\section*{What capture rate does die-to-die inspection reach at a fixed number of false counts per wafer?}

\textbf{Question.} I am modelling die-to-die optical inspection of a logic wafer. The image of a reference die is subtracted from the image of a test die, and pixels with a large difference are flagged. All parameters of my model are assumed: test dies with a total area of 300 cm$^2$, square pixels of side 100 nm, Gaussian noise with a standard deviation of 2 grey levels in each image, and a defect that adds 22 grey levels to one pixel. That makes $M=3.00 \times 10^{12}$ difference pixels per wafer, and I am allowed $F=10$ false counts per wafer.

Where must the threshold go, what fraction of these defects do I capture, and what signal would I need for a capture probability of 0.9? How does that signal grow with more pixels or a tighter budget? Could a rule cleverer than a threshold do better? I would like to see the result derived in two independent ways, with the assumptions of each.

\section*{Answer}

With $\sigma$ the noise of a difference pixel, the threshold lies $t=z(F/M)$ noise sigmas above zero, where $z$ is the upper-tail quantile of the standard normal distribution. A defect of signal $S$ is captured with probability $\Phi(S/\sigma-t)$, where $\Phi$ is the standard normal distribution function. At a fixed capture probability the required $S/\sigma$ grows, to leading order, as $\sqrt{2\ln(M/F)}$. The first derivation below takes a threshold as given and counts its crossings. The second starts from all possible decision rules and finds the best one.

\subsection*{Model and conventions}

Let each die belong to one test--reference pair. At a given pixel the two images contain the same pattern value and independent Gaussian noise of standard deviation $\sigma_0$. The pattern cancels in the difference and the variances add, so the difference has mean zero and standard deviation
\begin{equation}
\sigma=\sqrt2\,\sigma_0 .
\end{equation}
Let $x_j$ be the difference at pixel $j$, test minus reference, divided by $\sigma$. The premises are these:

\begin{enumerate}
\item On a defect-free wafer $x_1,\dots,x_M$ are independent standard normal variables, and $\sigma$ is known.
\item A defect adds a signal $S>0$ to one difference pixel and leaves the noise unchanged. Its normalised signal is $s=S/\sigma$.
\item A false count is a flagged pixel on a defect-free wafer. The budget $F$ limits the \emph{mean} number of false counts per wafer, with $0<F<M/2$.
\item A defect is captured when its own pixel is flagged. The probability of this event is the capture rate $C$.
\end{enumerate}

Write the standard normal density and its upper tail as
\begin{equation}
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
Q(x)=\int_x^\infty\varphi(y)\,dy .
\end{equation}
Since $\varphi$ is even, $\Phi(x)=1-Q(x)=Q(-x)$. The function $Q$ falls strictly from 1 to 0, so it has an inverse $z$, defined by $Q(z(p))=p$ for $0<p<1$. Two abbreviations will be used throughout:
\begin{equation}
q=\frac FM,\qquad L=\ln\frac MF=-\ln q .
\end{equation}
For a target capture rate $C_0$ with $q<C_0<1$, let $s_*$ be the smallest normalised signal that reaches the target within the budget, and let $S_*=\sigma s_*$.

\subsection*{Route 1: count the crossings of a threshold}

\textbf{The threshold.} Adopt the rule that pixel $j$ is flagged when $x_j>t$, with the same $t$ for all pixels. Let $I_j$ be 1 if pixel $j$ is flagged and 0 otherwise. On a defect-free wafer the number of false counts is $N=\sum_j I_j$, and each $I_j$ has mean $Q(t)$. Expectation is linear, so
\begin{equation}\label{eq:mean}
\langle N\rangle=\sum_{j=1}^M\langle I_j\rangle=M\,Q(t).
\end{equation}
The budget $\langle N\rangle\le F$ is therefore the condition $t\ge z(q)$. Lowering the threshold can add flagged pixels but cannot remove any, so the capture rate is greatest at the lowest permitted value,
\begin{equation}\label{eq:threshold}
t=z\!\left(\frac FM\right).
\end{equation}
This threshold is positive because $q<1/2$. In grey levels it is $\sigma t$.

\textbf{The capture rate.} At the defect pixel $x_j=s+n$, where $n$ is standard normal. The pixel is flagged when $n>t-s$, which gives
\begin{equation}\label{eq:capture}
C=\int_t^\infty\varphi(x-s)\,dx=Q(t-s)=\Phi\!\left(\frac S\sigma-t\right).
\end{equation}
A defect whose signal equals the threshold is thus captured half the time. The capture rate rises strictly with $s$, and the condition $C=C_0$ reads $Q(s-t)=1-C_0$. Its solution is
\begin{equation}\label{eq:needed}
s_*=z\!\left(\frac FM\right)+z(1-C_0).
\end{equation}
The first term is set by the budget per pixel and the second by the tolerated miss probability.

\textbf{The growth with $M/F$.} To find how $t$ depends on $L$ we need the tail $Q(t)$ at large $t$. From $\varphi'(x)=-x\varphi(x)$ it follows that the derivative of $-\varphi(x)/x$ is $(1+x^{-2})\varphi(x)$. Hence, for $t>0$,
\begin{equation}
\int_t^\infty\left(1+\frac1{x^2}\right)\varphi(x)\,dx=\frac{\varphi(t)}{t}.
\end{equation}
Inside the range of integration the bracket lies between 1 and $1+t^{-2}$. The integral therefore lies between $Q(t)$ and $(1+t^{-2})Q(t)$, and we can write
\begin{equation}\label{eq:mills}
Q(t)=r(t)\,\frac{\varphi(t)}{t},\qquad \frac{t^2}{1+t^2}<r(t)<1 .
\end{equation}
Set $Q(t)=e^{-L}$, take the logarithm and multiply by $-2$:
\begin{equation}\label{eq:log}
2L=t^2+\ln(2\pi t^2)-2\ln r(t).
\end{equation}
For $t\ge1$ both terms after $t^2$ are positive, so $t<\sqrt{2L}$ in that range.

Now let $L\to\infty$. Then $t\to\infty$, and $r\to1$ by \eqref{eq:mills}. Dividing \eqref{eq:log} by $t^2$ shows that $2L/t^2\to1$. Consequently $\ln(2\pi t^2)=\ln(4\pi L)+o(1)$, where $o(1)$ denotes a term that tends to zero. Putting this back into \eqref{eq:log} gives
\begin{equation}\label{eq:refined}
t^2=2L-\ln(4\pi L)+o(1).
\end{equation}
Take the square root, expand it in the small ratio $\ln(4\pi L)/(2L)$, and insert the result in \eqref{eq:needed}:
\begin{equation}\label{eq:expansion}
s_*=\sqrt{2L}+z(1-C_0)-\frac{\ln(4\pi L)}{2\sqrt{2L}}+o\!\left(L^{-1/2}\right).
\end{equation}
At fixed $C_0$ the second term is constant and the later ones tend to zero, so
\begin{equation}\label{eq:growth}
\frac{S_*}{\sigma\sqrt{2\ln(M/F)}}\longrightarrow1
\qquad\text{as } M/F\to\infty .
\end{equation}

The same tail bound controls a finite change of budget. Differentiating $Q(t)=e^{-L}$ gives $\varphi(t)\,dt=Q(t)\,dL$, so that
\begin{equation}\label{eq:slope}
\frac{ds_*}{dL}=\frac{dt}{dL}=\frac{Q(t)}{\varphi(t)}<\frac1t .
\end{equation}
Because $t$ increases with $L$, multiplying $M/F$ by a factor $K>1$ raises $s_*$ by less than $(\ln K)/t$, where $t$ is the starting threshold.

\subsection*{Route 2: optimise over all decision rules}

This route uses the likelihood ratio and a Lagrange multiplier, which is the method of the Neyman--Pearson lemma. It presupposes neither a threshold nor any result of Route 1.

\textbf{The optimisation problem.} Let $\mathbf x=(x_1,\dots,x_M)$ be the whole difference image. Its density on a defect-free wafer is $p_0(\mathbf x)=\prod_i\varphi(x_i)$. With a defect at pixel $j$ the density $p_j(\mathbf x)$ is the same product with $\varphi(x_j)$ replaced by $\varphi(x_j-s)$. All other factors cancel in the likelihood ratio:
\begin{equation}\label{eq:lr}
\Lambda_j=\frac{p_j(\mathbf x)}{p_0(\mathbf x)}=\exp\!\left(s x_j-\frac{s^2}{2}\right).
\end{equation}
Write $E_0,P_0$ for expectation and probability under $p_0$, and $E_j,P_j$ for those under $p_j$. For any bounded function $f$ of the image, $E_j[f]=E_0[f\Lambda_j]$. The choice $f=1$ gives $E_0[\Lambda_j]=1$.

A decision rule is a set of $M$ functions $a_j(\mathbf x)$ with values between 0 and 1, where $a_j$ is the probability of flagging pixel $j$ when the image is $\mathbf x$. This class includes rules that look at neighbouring pixels, rules that treat different pixels differently and rules that decide at random. Let the wafer carry one defect, equally likely to lie at any pixel. The task is to maximise
\begin{equation}\label{eq:problem}
C=\frac1M\sum_j E_0[a_j\Lambda_j]
\qquad\text{subject to}\qquad
\frac1M\sum_j E_0[a_j]\le q .
\end{equation}

\textbf{A bound on every rule.} Choose a multiplier $\lambda>0$ and write $\Lambda_j=(\Lambda_j-\lambda)+\lambda$. Because $0\le a_j\le1$, each image satisfies
\begin{equation}\label{eq:pointwise}
a_j\,(\Lambda_j-\lambda)\le(\Lambda_j-\lambda)_+ ,
\end{equation}
where $y_+=\max(y,0)$. All the $\Lambda_j$ have the same distribution under $p_0$. Averaging \eqref{eq:pointwise} over images and pixels, and using the constraint in \eqref{eq:problem}, we obtain
\begin{equation}\label{eq:dual}
C\le E_0\big[(\Lambda_1-\lambda)_+\big]+\lambda q\equiv G .
\end{equation}
The right side contains no reference to the rule. Each value of $\lambda$ therefore supplies a ceiling on the capture rate of every rule that keeps the budget.

\textbf{The lowest ceiling.} Parametrise the multiplier as $\lambda(u)=\exp(su-s^2/2)$, which runs through all positive values as $u$ runs through the real line. By \eqref{eq:lr}, $\Lambda_1>\lambda(u)$ is equivalent to $x_1>u$. Since $\lambda(x)\varphi(x)=\varphi(x-s)$, the ceiling is
\begin{equation}\label{eq:G}
\begin{aligned}
G(u)&=\int_u^\infty\big[\varphi(x-s)-\lambda(u)\varphi(x)\big]\,dx+\lambda(u)\,q\\
&=Q(u-s)+\lambda(u)\,\big[q-Q(u)\big].
\end{aligned}
\end{equation}
Differentiate, using $Q'=-\varphi$ and $\lambda'=s\lambda$:
\begin{equation}
\begin{aligned}
G'(u)&=-\varphi(u-s)+\lambda(u)\varphi(u)+s\lambda(u)\big[q-Q(u)\big]\\
&=s\lambda(u)\big[q-Q(u)\big].
\end{aligned}
\end{equation}
The last bracket is negative for $u<z(q)$ and positive for $u>z(q)$. The global minimum of $G$ therefore lies at $u=z(q)$. There the second term of \eqref{eq:G} vanishes, and we are left with
\begin{equation}\label{eq:ceiling}
C\le\Phi\big(s-z(q)\big)
\end{equation}
for every rule within the budget.

\textbf{The rule that reaches it.} Equality in \eqref{eq:dual} requires two things. The budget must be fully spent, and \eqref{eq:pointwise} must be an equality with probability one. The second condition forces $a_j=1$ where $\Lambda_j>\lambda$ and $a_j=0$ where $\Lambda_j<\lambda$, while the boundary $\Lambda_j=\lambda$ has probability zero. At the minimising multiplier this is the rule ``flag pixel $j$ when $x_j>z(q)$''. For that rule $E_0[a_j]=Q(z(q))=q$, so the first condition holds as well. The optimum is therefore
\begin{equation}\label{eq:optimum}
t=z(F/M),\qquad C_{\max}=\Phi(S/\sigma-t),
\end{equation}
in agreement with \eqref{eq:threshold} and \eqref{eq:capture}.

The common threshold has here come out as a result. It does not contain $s$, so one and the same rule is optimal for every positive signal. The multiplier also gives the worth of additional false counts. With $dt/dq=-1/\varphi(t)$,
\begin{equation}\label{eq:price}
\frac{dC_{\max}}{dq}=\frac{\varphi(s-t)}{\varphi(t)}=\lambda(t),
\qquad
\frac{dC_{\max}}{d\ln F}=q\,\lambda(t),
\end{equation}
at fixed $M$ and $s$.

\textbf{The growth with $M/F$, from two moments.} The growth law can be obtained on this route without expanding the Gaussian tail. Under $p_j$ the variable $x_j$ has mean $s$ and variance 1, so \eqref{eq:lr} gives
\begin{equation}\label{eq:moments}
E_j[\ln\Lambda_j]=\frac{s^2}{2},\qquad \operatorname{Var}_j(\ln\Lambda_j)=s^2 .
\end{equation}
We bound $s_*$ from both sides with these moments.

For the lower bound, take any rule that keeps the budget and reaches $C_0$. Split $E_0[a_j\Lambda_j]$ into the part with $\Lambda_j\le\lambda$ and the part with $\Lambda_j>\lambda$. The first is at most $\lambda E_0[a_j]$ and the second at most $P_j(\Lambda_j>\lambda)$. Averaging over $j$ gives
\begin{equation}
C_0\le\lambda q+P_1(\Lambda_1>\lambda).
\end{equation}
Choose $\ln\lambda=s^2/2+ks$ with $k=\sqrt{2/C_0}$. This value lies $k$ standard deviations above the mean in \eqref{eq:moments}, so Chebyshev's inequality limits the last probability to $1/k^2=C_0/2$. It follows that $\lambda q\ge1/k^2$, or
\begin{equation}\label{eq:necessary}
\frac{s^2}{2}+ks\ge L-2\ln k .
\end{equation}
Completing the square gives $(s+k)^2\ge2L+k^2-4\ln k$. The right side is positive, because $k^2-4\ln k$ is never less than its value $2-2\ln2$ at $k^2=2$.

For the upper bound, consider the particular rule that flags pixel $j$ when $\Lambda_j>1/q$. Markov's inequality gives $P_0(\Lambda_j>1/q)\le qE_0[\Lambda_j]=q$, so this rule keeps the budget. It misses the defect when $\ln\Lambda_j\le L$. Put $m=1/\sqrt{1-C_0}$ and suppose that
\begin{equation}\label{eq:sufficient}
\frac{s^2}{2}-ms\ge L .
\end{equation}
Then $L$ lies at least $m$ standard deviations below the mean of $\ln\Lambda_j$, and Chebyshev's inequality limits the miss probability to $1/m^2=1-C_0$. The target is thus reached whenever $(s-m)^2\ge2L+m^2$ with $s>m$.

Together the two bounds read
\begin{equation}\label{eq:sandwich}
\sqrt{2L+k^2-4\ln k}-k\;\le\; s_*\;\le\;\sqrt{2L+m^2}+m .
\end{equation}
The constants $k$ and $m$ depend on $C_0$ and not on $L$. After division by $\sqrt{2L}$ both sides tend to 1, which proves \eqref{eq:growth} a second time. The mean in \eqref{eq:moments} is the relative entropy of $p_j$ with respect to $p_0$. To leading order, then, the defect must supply a relative entropy of $\ln(M/F)$, and the square root arises because that entropy is quadratic in the signal.

\subsection*{The numbers for your model}

Your assumed parameters give $\sigma=2.83$ grey levels, $s=7.78$, $q=3.33 \times 10^{-12}$ and $L=26.4$. The threshold is $t=6.86$, or 19.4 grey levels, and the capture rate is $C=0.820$. For the target $C_0=0.9$ the second term of \eqref{eq:needed} is 1.28. Hence $s_*=8.15$, which is a signal of 23.0 grey levels. This value of $s_*$ lies between the bounds 5.82 and 11.1 from \eqref{eq:sandwich}.

The plot below shows the capture rate $C=\Phi(S/\sigma-t)$ against the signal $S$ for budgets of 1000, 10 and 0.1 false counts per wafer, at fixed $M=3.00 \times 10^{12}$ and $\sigma=2.83$ grey levels. Each curve passes through $1/2$ at its threshold $\sigma t$, and a tighter budget shifts it to larger signals without changing its shape. Over these four decades of $F$, the signal that reaches the target $C_0=0.9$ moves only from 21.1 to 24.8 grey levels.

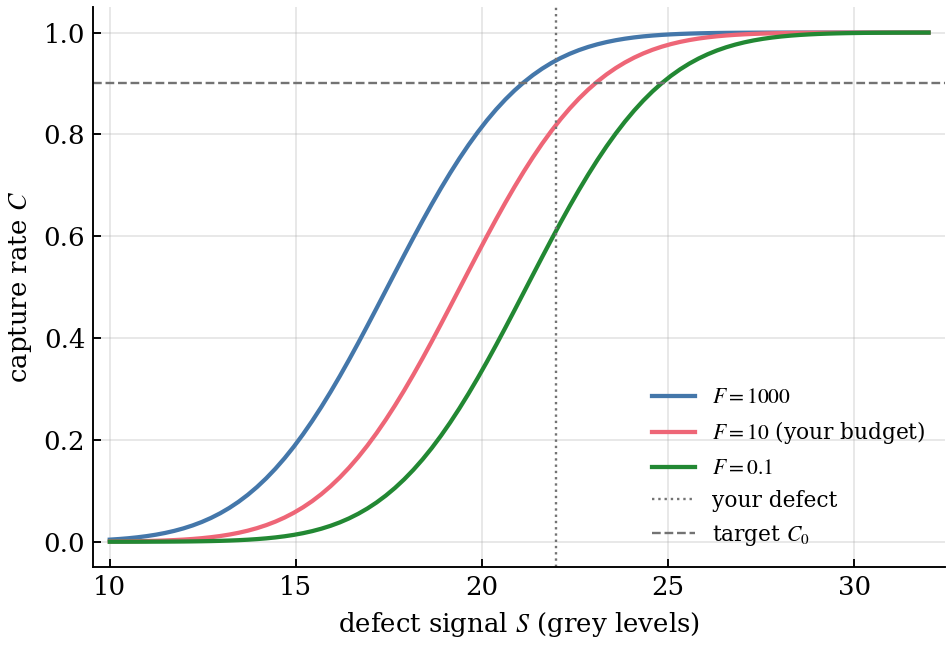

The table varies the budget at fixed $M$, $\sigma$ and $S$. Its third column is the leading form of the threshold, its fourth is \eqref{eq:refined} without the $o(1)$ term, and $S_*$ is in grey levels.

\begin{center}
\begin{tabular}{cccccc}
$F$ & $t$ & $\sqrt{2L}$ & $\sqrt{2L-\ln(4\pi L)}$ & $C$ & $S_*$\\
\hline
0.1 & 7.494 & 7.878 & 7.490 & 0.612 & 24.8\\
1 & 7.186 & 7.580 & 7.181 & 0.723 & 24.0\\
10 & 6.865 & 7.270 & 6.859 & 0.820 & 23.0\\
100 & 6.528 & 6.946 & 6.522 & 0.894 & 22.1\\
1000 & 6.174 & 6.606 & 6.167 & 0.946 & 21.1\\
\end{tabular}
\end{center}

In every row the leading form exceeds the threshold, while the fourth column is within a hundredth of a noise sigma of it. Tightening the budget from 10 to 0.1 raises $s_*$ by 0.630, below the bound 0.671 that follows from \eqref{eq:slope}. The required signal thereby grows by 7.7\,\%, while the capture rate of your fixed defect drops from 0.820 to 0.612. At your original budget \eqref{eq:price} gives the local slope $dC/d\ln F=0.0375$.

\subsection*{What each route assumes}

\textbf{Both routes assume Gaussian noise out to the threshold.} The square root in \eqref{eq:growth} comes from the quadratic exponent of $\varphi$. To see this, replace the noise by the Laplace density $e^{-\sqrt2|x|}/\sqrt2$, which also has mean zero and unit variance. Its upper tail is $\tfrac12e^{-\sqrt2\,t}$ for $t\ge0$, so the counting argument gives
\begin{equation}
t_{\mathrm{Laplace}}=\frac{L-\ln2}{\sqrt2}.
\end{equation}
This threshold is linear in $L$. For your $M$ and $F$ it is 18.2 in place of 6.86. The variance of the noise therefore does not by itself determine the threshold.

\textbf{Both assume that $\sigma$ is known.} Suppose the threshold is set at $\sigma t$ grey levels while the actual noise is $g\sigma$. Then \eqref{eq:mean} becomes $\langle N\rangle=MQ(t/g)$. With an assumed $g=1.05$, your model gives a mean of 93.7 false counts in place of 10.

\textbf{Both assume a signal of known sign in one pixel.} If bright and dark defects are both to be flagged by the rule $|x_j|>t_2$, each tail receives half the budget. The counting argument then gives
\begin{equation}
t_2=z\!\left(\frac{F}{2M}\right),\qquad
C=\Phi(s-t_2)+\Phi(-s-t_2).
\end{equation}
For your model $t_2=6.96$ and $C=0.793$. This is below the one-sided value, as \eqref{eq:ceiling} requires. The change replaces $L$ by $L+\ln2$ in the threshold and so leaves its leading growth unchanged.

\textbf{Route 1 assumes the form of the rule, and it does not need independence.} Equation \eqref{eq:mean} uses linearity of expectation and the distribution of a single pixel. Equation \eqref{eq:capture} uses the distribution of the defect pixel. Both therefore hold for any correlation between pixels, provided each noise value is standard normal and each flagged pixel is counted separately. For example, let three dies have readings $A$, $B$ and $D$ at the same position. The differences $A-B$ and $B-D$ have covariance $-\sigma_0^2$ and hence correlation $-1/2$, yet each exceeds $\sigma t$ with probability $Q(t)$.

Independence enters Route 1 when you ask for the scatter of the false count. With independent pixels $N$ is binomial, so
\begin{equation}
\operatorname{Var}N=F\left(1-\frac FM\right),\qquad
P(N=0)=\left(1-\frac FM\right)^M\longrightarrow e^{-F},
\end{equation}
where the limit is $M\to\infty$ at fixed $F$. In your model the standard deviation is 3.16 counts, so a mean of $F$ is not a cap on each wafer. If instead all pixels carried the same noise value, $N$ would equal $M$ with probability $q$ and zero otherwise, with the same mean $F$. Route 1 compares thresholds with one another and makes no statement about other rules.

\textbf{Route 2 leaves the rule free, and it needs the joint distribution.} Independence was used in \eqref{eq:lr}, where it removed all other pixels from $\Lambda_j$. Without it the ceiling \eqref{eq:ceiling} can be exceeded. Let the pixels form jointly Gaussian pairs with correlation $\rho$, where $0<|\rho|<1$, and for each pixel with value $x_1$ and partner value $x_2$ form
\begin{equation}
y_1=\frac{x_1-\rho x_2}{\sqrt{1-\rho^2}} .
\end{equation}
The numerator has variance $1-2\rho^2+\rho^2=1-\rho^2$, so $y_1$ is standard normal on a defect-free wafer. The rule $y_1>z(q)$ therefore keeps the budget. A defect in the first pixel shifts $y_1$ by $s/\sqrt{1-\rho^2}$, and its capture rate is
\begin{equation}
C=\Phi\!\left(\frac{s}{\sqrt{1-\rho^2}}-t\right).
\end{equation}
With an assumed $\rho=0.5$ this is 0.983 for your defect, against 0.820 for the threshold on the single pixel.

Route 2 also assumes that every pixel is equally likely to hold the defect, which fixed the equal weights in \eqref{eq:problem}. If the defect is known to lie among $M'$ pixels, with $2F<M'<M$, the whole budget can be spent on those. The threshold then falls to $z(F/M')$ and the capture rate rises.

The growth argument of Route 2 needs less than the full Gaussian form. It uses $E_0[\Lambda_j]=1$ together with the mean and variance of $\ln\Lambda_j$. Conditions \eqref{eq:necessary} and \eqref{eq:sufficient} thus carry over to any likelihood ratio with the same distribution at every pixel and a finite, nonzero variance of its logarithm under $p_j$, with $s^2/2$ replaced by the mean of that logarithm and $s$ by its standard deviation.

Route 1 thus establishes that the threshold $z(F/M)$ achieves the capture rate $\Phi(S/\sigma-t)$ whenever the individual pixels have the stated Gaussian distributions. Route 2 establishes that, when the pixels are also independent and the defect position is uniformly distributed, no rule with the same false-count budget captures more.